# Inversion-charge centroid and added oxide thickness

**Problem.** A metal gate, an oxide of thickness $t_{ox}$ and a uniformly doped p-type substrate hold a layer of electrons at the oxide–semiconductor interface. Using the trial envelope $x\exp(-bx/2)$, find the parameter $b$, the centroid of the electron charge, and the thickness that this centroid adds to the oxide. Evaluate the result for a model of Si(100) electrons in weak inversion at high substrate doping.

## Premises and conventions

SI units are used. The elementary charge is $q>0$, and $\varepsilon_{si}$ and $\varepsilon_{ox}$ are the absolute permittivities of semiconductor and oxide. The interface is the plane $x=0$, and the semiconductor fills $x>0$. The electrostatic potential $\psi(x)$ is zero in the neutral bulk, and $F=-d\psi/dx$ is the field. The symbols $N_{inv}$ and $N_{dep}$ denote positive numbers of electrons and of ionised acceptors per unit area.

- **P1. Structure.** The structure is uniform parallel to the interface and in equilibrium. The gate is an ideal metal, and neither the oxide nor the interface carries charge.
- **P2. Electrons.** The electrons obey the effective-mass equation of a parabolic band, with mass $m$ for motion along $x$. The oxide is an infinite barrier, so the envelope vanishes at $x=0$.
- **P3. One subband.** All electrons occupy the lowest subband and share one real, normalised envelope $\zeta(x)$. Their density is $N_{inv}\zeta^2(x)$.
- **P4. Hartree approximation.** Each electron moves in the mean electrostatic potential of the acceptors and the electrons. Exchange, correlation and image forces are not part of the model.
- **P5. Thin electron layer in a depletion region.** Acceptors of density $N_A$ are ionised and free of holes in $0<x<W$, and the substrate is neutral beyond, so $N_{dep}=N_AW$. The electron layer is thin compared with $W$. Integrals over it are extended to infinity, and inside it the acceptor field is replaced by its value at the interface.

## Step 1. Normalisation, centroid and kinetic energy

The integrals needed below follow from

$$\int_0^\infty x^n e^{-ax}\,dx=\frac{n!}{a^{n+1}},\qquad a>0,\quad n=0,1,2,\dots \tag{1}$$

For $b>0$ the trial function vanishes at $x=0$, as P2 demands, and decays into the substrate. Its square $x^2e^{-bx}$ has the integral $2/b^3$, so the normalised envelope is

$$\zeta(x)=\sqrt{\frac{b^3}{2}}\;x\,e^{-bx/2}. \tag{2}$$

Its first two moments are

$$\bar x\equiv\int_0^\infty x\,\zeta^2dx=\frac{b^3}{2}\,\frac{3!}{b^4}=\frac{3}{b},\qquad \langle x^2\rangle=\frac{b^3}{2}\,\frac{4!}{b^5}=\frac{12}{b^2}. \tag{3}$$

By P3 the electron density is proportional to $\zeta^2$, so $\bar x$ is the centroid of the inversion charge.

The kinetic energy of the motion along $x$ is the expectation value of $-(\hbar^2/2m)\,d^2/dx^2$. One integration by parts turns it into $(\hbar^2/2m)\int\zeta'^2dx$; the boundary term is zero because $\zeta$ vanishes at both ends. With $\zeta'=\sqrt{b^3/2}\,(1-bx/2)\,e^{-bx/2}$,

$$K=\frac{\hbar^2}{2m}\,\frac{b^3}{2}\int_0^\infty\left(1-bx+\frac{b^2x^2}{4}\right)e^{-bx}dx=\frac{\hbar^2b^3}{4m}\left(\frac1b-\frac1b+\frac1{2b}\right)=\frac{\hbar^2b^2}{8m}. \tag{4}$$

## Step 2. The electric field

Define the fraction of the electrons that lie deeper than $x$:

$$G(x)=\int_x^\infty\zeta^2(x')\,dx'. \tag{5}$$

It satisfies $G(0)=1$ and $G'=-\zeta^2$. Integration by parts therefore gives

$$\int_0^\infty G\,dx=\bar x,\qquad \int_0^\infty x\,G\,dx=\frac{\langle x^2\rangle}{2}. \tag{6}$$

For the envelope (2), two integrations by parts in (5) give

$$G=\left(1+u+\frac{u^2}{2}\right)e^{-u},\qquad u=bx. \tag{7}$$

The field vanishes in the neutral bulk. Gauss's law, applied between a depth $x$ and the bulk, equates $\varepsilon_{si}F(x)$ to the magnitude of the negative charge per unit area that lies deeper than $x$:

$$F(x)=F_{dep}(x)+\frac{qN_{inv}}{\varepsilon_{si}}\,G(x),\qquad F_{dep}(x)=\frac{qN_A(W-x)}{\varepsilon_{si}}\quad(x<W), \tag{8}$$

with $F_{dep}=0$ beyond $W$. The field is positive, so it pushes electrons towards the interface. The interface is uncharged by P1, so the displacement is continuous there, and the uniform oxide field is

$$F_{ox}=\frac{q\,(N_{dep}+N_{inv})}{\varepsilon_{ox}}. \tag{9}$$

The potential energy of an electron, measured from the conduction-band edge at the interface, is $U(x)=-q[\psi(x)-\psi(0)]=q\int_0^xF\,ds$. With $F_{dep}$ replaced by $qN_{dep}/\varepsilon_{si}$ according to P5,

$$U(x)=\frac{q^2N_{dep}}{\varepsilon_{si}}\,x+\frac{q^2N_{inv}}{\varepsilon_{si}}\int_0^xG(s)\,ds. \tag{10}$$

## Step 3. The energy to be minimised

The envelope is varied at fixed $N_{inv}$, $N_{dep}$ and temperature. The gate charge is then fixed, so the voltage source does no work, and by (9) the field energy of the oxide is constant. The energy and entropy of the motion parallel to the interface do not depend on $\zeta$. The terms that remain are the kinetic energy $N_{inv}K$ and the field energy of the semiconductor, both per unit area.

Squaring (8), the field energy is

$$\frac{\varepsilon_{si}}{2}\int_0^\infty F^2dx=\frac{\varepsilon_{si}}{2}\int_0^WF_{dep}^2\,dx+qN_{inv}\int_0^\infty F_{dep}\,G\,dx+\frac{q^2N_{inv}^2}{2\varepsilon_{si}}\int_0^\infty G^2dx. \tag{11}$$

The first term does not depend on $\zeta$. By P5 and (6), the second equals $q^2N_{inv}N_{dep}\bar x/\varepsilon_{si}$. Dropping the constant and dividing by $N_{inv}$ gives the energy per electron:

$$E[\zeta]=K+\frac{q^2N_{dep}}{\varepsilon_{si}}\,\bar x+\frac12\,\frac{q^2N_{inv}}{\varepsilon_{si}}\int_0^\infty G^2dx. \tag{12}$$

To confirm that (12) belongs to the Hartree problem of P4, let $\zeta$ change by $\delta\zeta$. Then $\delta G(s)=\int_s^\infty2\zeta\,\delta\zeta\,dx$, and exchanging the order of integration gives

$$\delta\left[\frac12\int_0^\infty G^2ds\right]=\int_0^\infty G\,\delta G\,ds=\int_0^\infty 2\zeta\,\delta\zeta\left[\int_0^xG(s)\,ds\right]dx.$$

The inner bracket is the integral that appears in (10). The other two terms of (12) contribute $-(\hbar^2/2m)\zeta''$ and $(q^2N_{dep}/\varepsilon_{si})\,x\zeta$, each multiplied by $2\,\delta\zeta$ and integrated. With a Lagrange multiplier $E_{sub}$ for the normalisation, stationarity of (12) means

$$-\frac{\hbar^2}{2m}\,\zeta''+U(x)\,\zeta=E_{sub}\,\zeta. \tag{13}$$

This is the Schrödinger equation in the self-consistent potential (10), and $E_{sub}$ is the subband level.

The same exchange of order shows that the expectation value of the second term of (10) is $(q^2N_{inv}/\varepsilon_{si})\int G^2dx$. The energy (12) contains half of it, because the interaction of two electrons is shared between them. Hence

$$E_{sub}=E+\frac12\,\frac{q^2N_{inv}}{\varepsilon_{si}}\int_0^\infty G^2dx. \tag{14}$$

The quantity to be minimised is $E$; the level follows afterwards from (14).

## Step 4. The electron–electron term

The square of (7) is

$$G^2=\left(1+2u+2u^2+u^3+\frac{u^4}{4}\right)e^{-2u}.$$

Integrating term by term with (1), for $a=2$ and $dx=du/b$,

$$\int_0^\infty G^2dx=\frac1b\left(\frac12+\frac12+\frac12+\frac38+\frac3{16}\right)=\frac{33}{16\,b}. \tag{15}$$

Insert (3), (4) and (15) into (12):

$$E(b)=\frac{\hbar^2b^2}{8m}+\frac{3q^2N_{dep}}{\varepsilon_{si}b}+\frac{33\,q^2N_{inv}}{32\,\varepsilon_{si}b}.$$

Both electrostatic terms are proportional to $1/b$. Taking out the common factor $3q^2/(\varepsilon_{si}b)$ leaves

$$E(b)=\frac{\hbar^2b^2}{8m}+\frac{3q^2N^*}{\varepsilon_{si}b},\qquad N^*\equiv N_{dep}+\frac{11}{32}N_{inv}. \tag{16}$$

The weight $11/32$ is the product of two factors. One is $\int G^2dx/\bar x=11/16$, which is less than one because the field of the electrons decays across their own layer. The other is the $1/2$ of the field energy.

## Step 5. Minimisation

The derivatives of (16) are

$$\frac{dE}{db}=\frac{\hbar^2b}{4m}-\frac{3q^2N^*}{\varepsilon_{si}b^2},\qquad \frac{d^2E}{db^2}=\frac{\hbar^2}{4m}+\frac{6q^2N^*}{\varepsilon_{si}b^3}.$$

The second derivative is positive for every $b>0$, and $E$ grows without bound for $b\to0$ and for $b\to\infty$. There is therefore a single stationary point, and it is the minimum. Setting $dE/db=0$ and multiplying by $4mb^2/\hbar^2$ gives

$$\boxed{\,b^3=\frac{12\,m\,q^2}{\varepsilon_{si}\hbar^2}\left(N_{dep}+\frac{11}{32}N_{inv}\right)} \tag{17}$$

and, by (3),

$$\boxed{\,\bar x=\frac3b=\left(\frac{9\,\varepsilon_{si}\hbar^2}{4\,m\,q^2N^*}\right)^{1/3}} \tag{18}$$

A larger mass, depletion charge or electron charge moves the centroid towards the interface.

At the minimum, (17) makes the electrostatic term of (16) equal to $\hbar^2b^2/4m$, which is twice the kinetic term. With (14) and (15), the energy per electron and the subband level are

$$E_{min}=\frac{3\hbar^2b^2}{8m}=\frac32\,\frac{q^2N^*}{\varepsilon_{si}}\,\bar x,\qquad E_{sub}=\frac{3\hbar^2b^2}{8m}+\frac{33\,q^2N_{inv}}{32\,\varepsilon_{si}b}. \tag{19}$$

## Step 6. Gate voltage and added oxide thickness

The surface potential $\psi_s=\psi(0)$ is the integral of the field (8) from the interface to the bulk. This integral covers the whole depletion region, so the full form of $F_{dep}$ is used. With (6),

$$\psi_s=\psi_d+\frac{qN_{inv}\,\bar x}{\varepsilon_{si}},\qquad \psi_d\equiv\frac{qN_AW^2}{2\varepsilon_{si}}. \tag{20}$$

Here $\psi_d$ is the band bending due to the acceptors. The electrons contribute the same potential drop as a sheet of charge $-qN_{inv}$ placed at $\bar x$.

Let $V_{FB}$ be the gate voltage at which the bands are flat. The gate voltage in excess of it is the sum of the drops across semiconductor and oxide, $V_G-V_{FB}=\psi_s+F_{ox}t_{ox}$. Substituting (9) and (20) and collecting the terms that contain $N_{inv}$,

$$V_G=V_0+qN_{inv}\left(\frac{t_{ox}}{\varepsilon_{ox}}+\frac{\bar x}{\varepsilon_{si}}\right),\qquad V_0\equiv V_{FB}+\psi_d+\frac{qN_{dep}\,t_{ox}}{\varepsilon_{ox}}. \tag{21}$$

The bracket is the inverse capacitance per unit area of two layers in series: the oxide, and a slab of semiconductor of thickness $\bar x$. The oxide thickness $t_{eff}$ defined through the charge centroid is that of a single oxide layer with the same capacitance:

$$qN_{inv}=\frac{\varepsilon_{ox}}{t_{eff}}\,(V_G-V_0). \tag{22}$$

Comparison of (21) with (22) gives

$$\boxed{\,t_{eff}=t_{ox}+\Delta t,\qquad \Delta t=\frac{\varepsilon_{ox}}{\varepsilon_{si}}\,\bar x=\frac{\varepsilon_{ox}}{\varepsilon_{si}}\,\frac3b} \tag{23}$$

The addition $\Delta t$ is counted from a sheet of electrons lying at $x=0$. Equations (17), (18) and (23) hold under P1–P5, within the trial family (2).

Differentiating (21) gives

$$dV_G=dV_0+\frac{t_{eff}}{\varepsilon_{ox}}\,q\,dN_{inv}+\frac{qN_{inv}}{\varepsilon_{si}}\,d\bar x.$$

Thus $\varepsilon_{ox}/t_{eff}$ is the ratio of charge to voltage in (22), whereas the differential capacitance $q\,dN_{inv}/dV_G$ also involves the changes of $V_0$ and $\bar x$ with bias.

## Step 7. Weak inversion

Weak inversion means here that $N_{inv}\ll N_{dep}$ and that the Fermi level lies below the lowest subband. Expanding (18) to first order in $N_{inv}/N_{dep}$,

$$\bar x\simeq\bar x_0\left(1-\frac{11}{96}\,\frac{N_{inv}}{N_{dep}}\right),\qquad \bar x_0=\left(\frac{9\,\varepsilon_{si}\hbar^2}{4\,m\,q^2N_{dep}}\right)^{1/3}. \tag{24}$$

Solving the definition of $\psi_d$ in (20) for $W$ gives

$$W=\sqrt{\frac{2\varepsilon_{si}\psi_d}{qN_A}},\qquad N_{dep}=\sqrt{\frac{2\varepsilon_{si}N_A\psi_d}{q}}. \tag{25}$$

At fixed $\psi_d$, the centroid $\bar x_0$ and the added thickness therefore scale as $N_A^{-1/6}$.

## Step 8. Two checks

**The trial function.** For $N_{inv}\to0$ the potential (10) is $qF_dx$, with $F_d=qN_{dep}/\varepsilon_{si}$. Introduce

$$\ell=\left(\frac{\hbar^2}{2mqF_d}\right)^{1/3},\qquad \xi=\frac{x}{\ell}-\frac{E_{sub}}{qF_d\,\ell}.$$

Equation (13) becomes Airy's equation $d^2\zeta/d\xi^2=\xi\zeta$, whose decaying solution is $\mathrm{Ai}(\xi)$. The condition $\zeta(0)=0$ selects the levels

$$E_n^A=a_n\,qF_d\,\ell,\qquad \mathrm{Ai}(-a_n)=0, \tag{26}$$

with $a_1=$ 2.338 and $a_2=$ 4.088. These levels are proportional to $F_d^{2/3}m^{-1/3}$. The Hellmann–Feynman theorem, applied with $F_d$ as the parameter, gives $q\bar x_A=dE_1^A/dF_d=2E_1^A/(3F_d)$. The centroid of the Airy ground state is then $\bar x_A=2a_1\ell/3$.

In the same limit (17) reads $b^3=6/\ell^3$, so $\bar x_0=3\ell/6^{1/3}$. By (19), the variational solution obeys the same relation between energy and centroid as the Airy solution, and the two ratios coincide:

$$\frac{\bar x_0}{\bar x_A}=\frac{E_{min}}{E_1^A}=\frac{9}{2\cdot6^{1/3}\,a_1}. \tag{27}$$

This ratio is 1.059. The variational energy lies above the ground level, as the Rayleigh–Ritz principle requires. In this limit the trial function overestimates the centroid, and with it $\Delta t$, by 5.9 %.

**The constant acceptor field of P5.** Keep the part $-qN_Ax/\varepsilon_{si}$ of $F_{dep}$ in the second term of (11). By (6) and (3), it adds $-6q^2N_A/(\varepsilon_{si}b^2)$ to $E(b)$. The stationary point moves from the value $b$ of (17) to a value $b_c$ that satisfies

$$b_c^3=b^3\left(1-\frac{4N_A}{b_cN^*}\right).$$

To first order, $b_c$ may be replaced by $b$ inside the bracket. Taking the cube root then shows that the centroid increases by the fraction

$$\frac{\delta\bar x}{\bar x}=\frac{4N_A}{3bN^*}=\frac49\,\frac{\bar x}{W}\,\frac{N_{dep}}{N^*}. \tag{28}$$

## Step 9. Numerical illustration: Si(100) in weak inversion

**Data.** The conditions are $T=$ 300 K, $N_A=$ 5 × 10¹⁸ cm⁻³, $t_{ox}=$ 1.5 nm and a depletion band bending $\psi_d=$ 1.15 V. Two compiled values for silicon at this temperature are used: the static dielectric constant $\varepsilon_{si}/\varepsilon_0=$ 11.7 (Ioffe Institute) and the band gap $E_g=$ 1.12 eV (listed by Wing, 2021).

The following parameters are assumed, so the results are those of the model. Masses are in units of the free-electron mass $m_e$.

| Assumed parameter | Value |
|---|---|
| Number $g$ of valleys in the lowest subband | 2 |
| Their mass $m$ normal to the interface | 0.9 |
| Their in-plane density-of-states mass $m_d$ | 0.2 |
| Number $g'$ of valleys in a second set | 4 |
| Their mass $m'$ normal to the interface | 0.2 |
| Their in-plane density-of-states mass $m_d'$ | 0.4 |
| Oxide dielectric constant $\varepsilon_{ox}/\varepsilon_0$ | 3.9 |
| Height $E_p$ of the bulk Fermi level above the valence-band edge | 0.03 eV |

**(a) Depletion region.** Equation (25) gives $W=$ 17.2 nm and $N_{dep}=$ 8.62 × 10¹² cm⁻². The acceptor field at the interface is $F_d=$ 1.33 × 10⁶ V/cm.

**(b) Electron density.** In the bulk, the conduction-band edge lies $E_g-E_p$ above the Fermi level. At the interface it is lower by $q\psi_s$, and the subband lies $E_{sub}$ above it. The height of the subband above the Fermi level is therefore

$$D=E_g-E_p-q\psi_s+E_{sub}.$$

A parabolic subband has the constant density of states $gm_d/(\pi\hbar^2)$, spin included. Integrating the Fermi–Dirac function over it gives

$$N_{inv}=\frac{g\,m_d\,k_BT}{\pi\hbar^2}\,\ln\left(1+e^{-D/k_BT}\right). \tag{29}$$

As a first pass, set $N_{inv}=0$ in (17), (19) and (20). Then $E_{sub}=$ 225 meV and $D=$ 165 meV, which is 6.4 times $k_BT$. Equation (29) yields $N_{inv}=$ 7.2 × 10⁹ cm⁻². A second pass with this density changes $N_{inv}$ by 0.15 %, and the first value is kept. Since $D>0$ and $N_{inv}/N_{dep}=$ 8.4 × 10⁻⁴, the layer is in weak inversion.

**(c) Centroid.** Equations (17) and (18) give $b=$ 2.66 nm⁻¹ and $\bar x=$ 1.13 nm. By (24), the electrons' own charge reduces the centroid by the fraction 9.6 × 10⁻⁵, so the depletion charge sets its value.

**(d) Premises P3 and P5.** Because $D$ is several times $k_BT$, the logarithm in (29) reduces to $e^{-D/k_BT}$. The populations of the subbands are then in the ratio of their densities of states times their Boltzmann factors, which are evaluated here with the levels (26).

The second level of the first set lies $E_2^A-E_1^A=$ 159 meV above the lowest one. Its population is 0.21 % of that of the lowest subband.

The lowest level of the second set lies $E_1^A[(m/m')^{1/3}-1]=$ 138 meV above the lowest one. With the weight $g'm_d'/(gm_d)$, its population is 1.9 % of that of the lowest subband. Both populations are small, in keeping with P3.

For P5, the ratio $\bar x/W$ is 0.065. By (28), the decrease of the acceptor field across the electron layer would raise the centroid by 2.9 % to first order.

**(e) Added oxide thickness.** The permittivity ratio is $\varepsilon_{ox}/\varepsilon_{si}=$ 0.333. With the centroid of part (c), equation (23) gives

$\Delta t=$ **0.375 nm** and $t_{eff}=$ **1.88 nm**.

In this model the centroid, 1.13 nm below the interface, makes the capacitance $\varepsilon_{ox}/t_{eff}$ of (22) smaller than the oxide capacitance $\varepsilon_{ox}/t_{ox}$ by 20 %.

The plot below shows $\Delta t$ against $N_A$ in the limit $N_{inv}\to0$, with $\psi_d=$ 1.15 V, $m=$ 0.9 $m_e$ and the permittivities held fixed. The trial-function result falls as $N_A^{-1/6}$ and lies 5.9 % above that of the Airy ground state at every doping. The correction (28) for the decrease of the acceptor field raises $\Delta t$ by a fraction that grows with doping, but over the range shown it stays smaller than the error of the trial function.

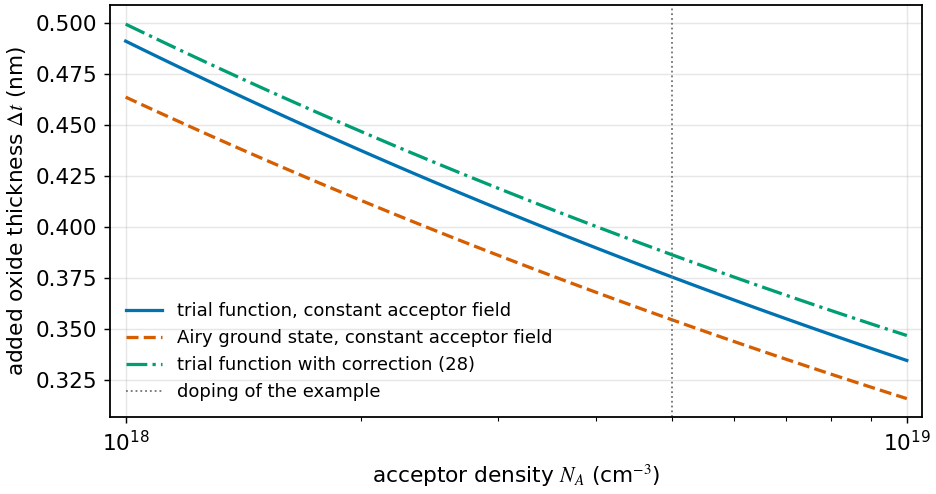

